Charge and spin response of a paramagnetic metal: RPA and the Stoner criterion

The question

A paramagnetic metal has two density responses. Its electron density responds to an electrostatic potential, and its spin density responds to a magnetic field. We take two model contact metals and change one thing at a time: the direct repulsion, the repulsion between opposite spins, the temperature, the pressure or the band filling. Which way does each response move, and by how much? We first derive the responses in the random phase approximation (RPA), then predict each effect and check the prediction by recalculating.

Premises and conventions

The electrons occupy one isotropic parabolic band, without spin-orbit coupling, in a uniform neutralising background. Perturbations are static and weak enough for linear response. Densities are counted per atom, and potentials are potential energies of an electron, so responses have the unit 1/eV. The spin σ is ↑ or ↓ along the field axis, and the reference state has n↑ = n↓ = n/2.

There are two interactions. The direct repulsion v(q) ≥ 0, at wavevector q, acts between all electrons regardless of spin and is kept at the Hartree level, without exchange. The contact repulsion U > 0 acts between opposite spins and has the mean energy U n↑n↓ per atom. A polarisation m = n↑ − n↓ therefore puts the ↑ band below the ↓ band by Um, which defines U as the Stoner parameter. Constant energy shifts of the reference state are absorbed in the chemical potential μ.

Without interactions, a potential φσ acting on spin σ induces the density δnσ = −pφσ. First-order perturbation theory gives the bubble for one spin,

p(q) = (1/Nat) Σk [f(εk) − f(εk+q)] / (εk+q − εk).   (1)

Here Nat is the number of atoms, εk the band energy and f the Fermi function. Because f decreases with energy, p is positive. Both spins together give χ₀ = 2p.

Two channels from one 2 × 2 problem

In the RPA the electrons respond with the bubble p to the applied potential plus the potential of the induced densities:

δn↑ = −p[φ↑ + v(δn↑ + δn↓) + U δn↓],
δn↓ = −p[φ↓ + v(δn↑ + δn↓) + U δn↑].   (2)

Iterating these equations generates the chain of bubbles joined by interaction lines. The interaction is a 2 × 2 matrix with v on the diagonal and v + U off it. Its eigenvectors are (1, 1), with eigenvalue 2v + U, and (1, −1), with eigenvalue −U. Since both spins have the same p, the sum and the difference of the two equations decouple.

Define δn = δn↑ + δn↓, δm = δn↑ − δn↓, φc = (φ↑ + φ↓)/2 and φs = (φ↑ − φ↓)/2. An electrostatic potential enters through φc, and the Zeeman energy enters through φs. Then

δn = −p[2φc + (2v + U)δn],
δm = −p[2φs − U δm].

With the sign conventions δn = −χc φc and δm = −χs φs, the charge and spin responses are

χc = χ₀/[1 + (2v + U)p] = Cχ₀,
χs = χ₀/(1 − Up) = Sχ₀.   (3)

C is the screening factor and S the Stoner enhancement. For U = 0, the direct repulsion gives χc = χ₀/(1 + vχ₀) and leaves χs = χ₀. For v = 0, the contact repulsion gives χc = χ₀/(1 + Up) and χs = χ₀/(1 − Up).

The opposite signs follow from (2). In a charge wave, an ↑ electron finds more ↓ electrons where its own density rises, and their repulsion opposes the rise. In a spin wave it finds fewer, and the feedback is positive.

The Stoner criterion

As q → 0, the quotient in (1) becomes −∂f/∂E, so

p = ∫ N(E)(−∂f/∂E) dE = ½ ∂n/∂μ,   (4)

where N(E) is the density of states per atom and per spin. At zero temperature p equals N₀ = N(EF), its value at the Fermi energy.

Now impose a small uniform polarisation m at fixed n. Each spin density changes by ±m/2 and costs the band free energy (m/2)²/(2p), apart from linear terms that cancel between the spins. The contact energy is U(n² − m²)/4. The free energy per atom thus changes by

ΔF = m²(1 − Up)/(4p) = m²/(2χs).

The paramagnet is stable against a small polarisation for Up < 1 and unstable for Up > 1. At zero temperature the threshold is the Stoner criterion, UN₀ = 1. With the density of states of both spins, the same threshold reads U × 2N₀ = 2.

In a parabolic band no finite q reaches the threshold earlier. For a band filled to energy E, with Fermi wavevector kE, Lindhard's result is p(q) = N(E)L(z), where z = q/(2kE). With sums over j = 1, 2, 3, …,

L = 1 − Σ z²ʲ/(4j² − 1) for z ≤ 1,
L = Σ z⁻²ʲ/(4j² − 1) for z ≥ 1.

Since Σ 1/(4j² − 1) = 1/2, neither branch exceeds 1. Equation (1) is linear in f, so the bubble at finite temperature is the average of N(E)L over E with the positive weight −∂f/∂E. Hence p(q) ≤ p(0), and from here on we work in the limit q → 0.

How the bubble depends on the conditions

The parabolic band has N(E) = N₀√(E/EF) and N₀ = 3n/(4EF), where EF is the Fermi energy at zero temperature, measured from the band edge. Let η = μ/(kB T), and let F[j] be the Fermi–Dirac integral of order j at η, normalised with 1/Γ(j + 1). The rule dF[j]/dη = F[j − 1] also defines F[−3/2]. Counting the electrons and using (4) gives

F[1/2] = (4/(3√π)) (EF/(kB T))^(3/2),
p = n F[−1/2] / (2 kB T F[1/2]).   (5)

The first equation fixes η, and the second then gives p. At fixed n and EF, the first yields dη/d ln T = −(3/2)F[1/2]/F[−1/2], while p is proportional to √T F[−1/2]. The temperature exponent of the bubble is therefore

θ = −∂ ln p/∂ ln T = (3/2) F[1/2] F[−3/2] / (F[−1/2])² − 1/2.

By (5), p is n/EF times a function of kB T/EF. Small changes thus combine as

δ ln p = δ ln n − (1 − θ) δ ln EF − θ δ ln T.   (6)

A rule for predictions

The inverse responses in (3) are sums: 2/χs = 1/p − U and 2/χc = 1/p + 2v + U. Any change that keeps the paramagnet stable therefore gives

Δχs/χs = x/(1 − x), with x = (χs/2)[δU − δ(1/p)],
Δχc/χc = y/(1 − y), with y = −(χc/2)[δ(1/p) + 2δv + δU].   (7)

For a prediction we linearise the bubble, δ(1/p) = −(δ ln p)/p, and keep the denominators in (7):

x = S δ ln p + (S − 1) δU/U,
y = C δ ln p − Cp(2δv + δU).   (8)

A relative change of the bubble is amplified by S in the spin channel and reduced by C in the charge channel. For the calculation that checks each prediction, we solve (5) again and insert the new values in (3).

The two model metals

Model A has the assumed parameters n = 0.6 and EF = 0.25 eV. Model B has the assumed parameters n = 1 and EF = 0.5 eV. In both, the long-wavelength value of v is assumed to be 2 eV.

We assume that U is independent of temperature and fix it by placing the threshold Up = 1 at a compiled Curie temperature. Model A takes that of fcc Ni, 627.5 K (Pajda 2001), and model B that of bcc Fe, 1043 K (Arale Brännvall 2024). The bulk moduli K are the compiled low-temperature values 187.6 GPa for Ni (Li 2021) and 173 GPa for Fe (Sha 2006), assumed independent of temperature and pressure. All results below belong to the models, not to nickel or iron.

The working temperature is 1150 K, where the starting values are:

Quantity | Model A | Model B
N₀ (1/eV) | 1.80 | 1.50
U (eV) | 0.583 | 0.688
UN₀ | 1.049 | 1.032
p (1/eV) | 1.52 | 1.44
Up | 0.8877 | 0.9923
S | 8.90 | 130
C | 0.125 | 0.129
θ | 0.308 | 0.0879

Both models have UN₀ > 1, so their unpolarised state is unstable at zero temperature. Both have Up < 1 at the working temperature, and B is closer to the threshold. In both, θ lies between 0 and 1, which fixes the signs in (6). Each pair of numbers below refers to A first and B second.

Change 1: double the direct repulsion

Reasoning. A spin wave carries no net density and so creates no Hartree potential: χs should not move. A charge wave meets more repulsion, so χc should fall. Equation (8) gives y = −2vpC, which is −0.764 and −0.743. Because 2vpC < 1, the fall is less than one half.

Calculation. The spin response is unchanged, since v is absent from χs in (3). The charge response changes by −43.3% and −42.6%.

Change 2: raise U by 0.2%

Reasoning. The positive feedback in the spin channel grows, so χs should rise, and by more in B. Here x = (S − 1)δU/U is 0.0158 and 0.258, which predicts rises of 1.61% and 34.8%. In the charge channel U adds to the repulsion, so χc should fall.

Calculation. The spin response rises by 1.61% and 34.8%. These equal the predictions because p is unchanged and nothing was linearised. The charge response changes by −0.0222% and −0.0256%.

Change 3: heat by 20 K at fixed volume

Reasoning. With n and EF fixed, (6) gives δ ln p = −θ δT/T, which is negative. Both responses should fall. Model B has the smaller θ, but its larger S outweighs this: x is −0.0476 and −0.199. The predicted changes of χs are −4.54% and −16.6%.

Calculation. The spin response changes by −4.57% and −16.7%. The charge response changes by −0.0673% and −0.0199%.

Change 4: apply a hydrostatic pressure of 0.2 GPa

We assume that the band energies scale as d⁻ˢ with the interatomic distance d, with the assumed exponent s = 5, while n, U and v stay fixed. A pressure P multiplies the volume by exp(−P/K), so it multiplies EF by exp[(s/3)(P/K)].

Reasoning. Compression spreads the same states over a wider energy range. The bubble shrinks by δ ln p = −(1 − θ)(s/3)(P/K), and both responses should fall. Now x is −0.0110 and −0.229, which predicts changes of χs by −1.08% and −18.6%. Hydrostatic tension reverses the sign of x and moves the metal towards the threshold.

Calculation. Under compression the spin response changes by −1.08% and −18.6%. The charge response changes by −0.0154% and −0.0227%.

Change 5: remove 0.5% of the band electrons

We assume a rigid band at fixed volume, with U and v unchanged and the background adjusted to keep neutrality. Then EF is proportional to n^(2/3).

Reasoning. The Fermi level moves down to where the density of states is lower, so both responses should fall. Equation (6) gives δ ln p = [(1 + 2θ)/3] δn/n. This makes x equal to −0.0240 and −0.255, and predicts changes of χs by −2.34% and −20.3%.

Calculation. The spin response changes by −2.35% and −20.4%. The charge response changes by −0.0339% and −0.0253%.

What sets the size of the effects

Changes 3 to 5 act through the bubble alone, and each predicted change of χs agrees with the calculated one to within 3% of its value. For these changes (8) gives x/y = S/C. To first order, the spin response is thus 71.1 times as sensitive as the charge response in model A, and 1010 times as sensitive in model B.

The same enhancement S measures the distance to the instability. By (7), χs diverges when x reaches 1, which for a change of U alone means δU/U = 1/(S − 1). A rise in U of 12.7% brings model A to the Stoner threshold, and a rise of 0.774% does so for model B. At that point the charge response is still finite, χc = p/(1 + vp), as follows from (3) with Up = 1.

The two channels move apart as U grows: S = χs/χ₀ rises without bound towards Up = 1, while C = χc/χ₀ falls slowly and is almost the same in both models. The curves follow (3) with p held at its value for 1150 K and v = 2 eV, and the curve for v = 0 shows the screening by the contact repulsion alone. The vertical lines mark the starting values of Up, which place model B on a much steeper part of the spin curve than model A.

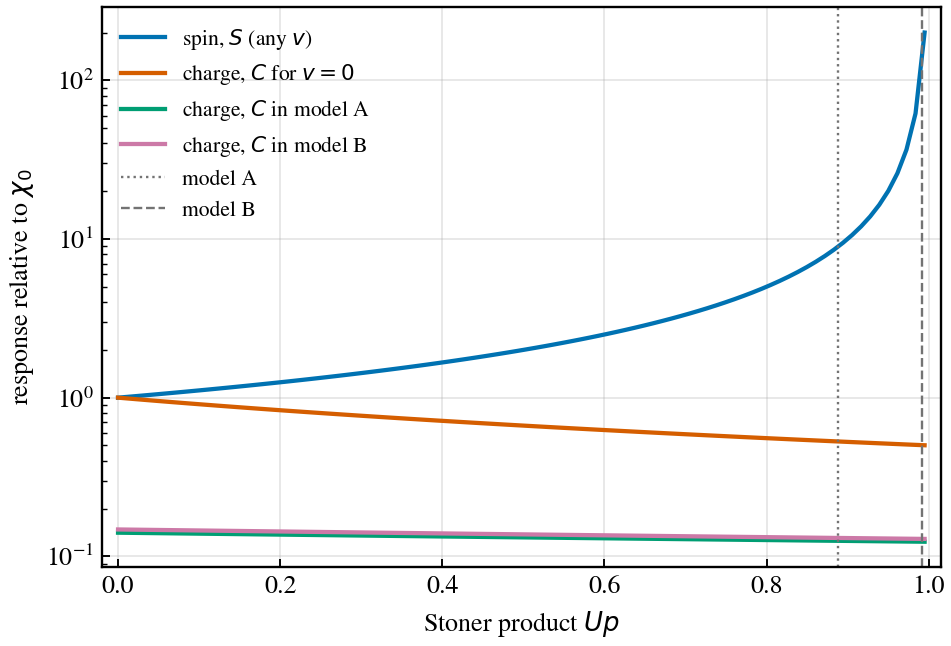

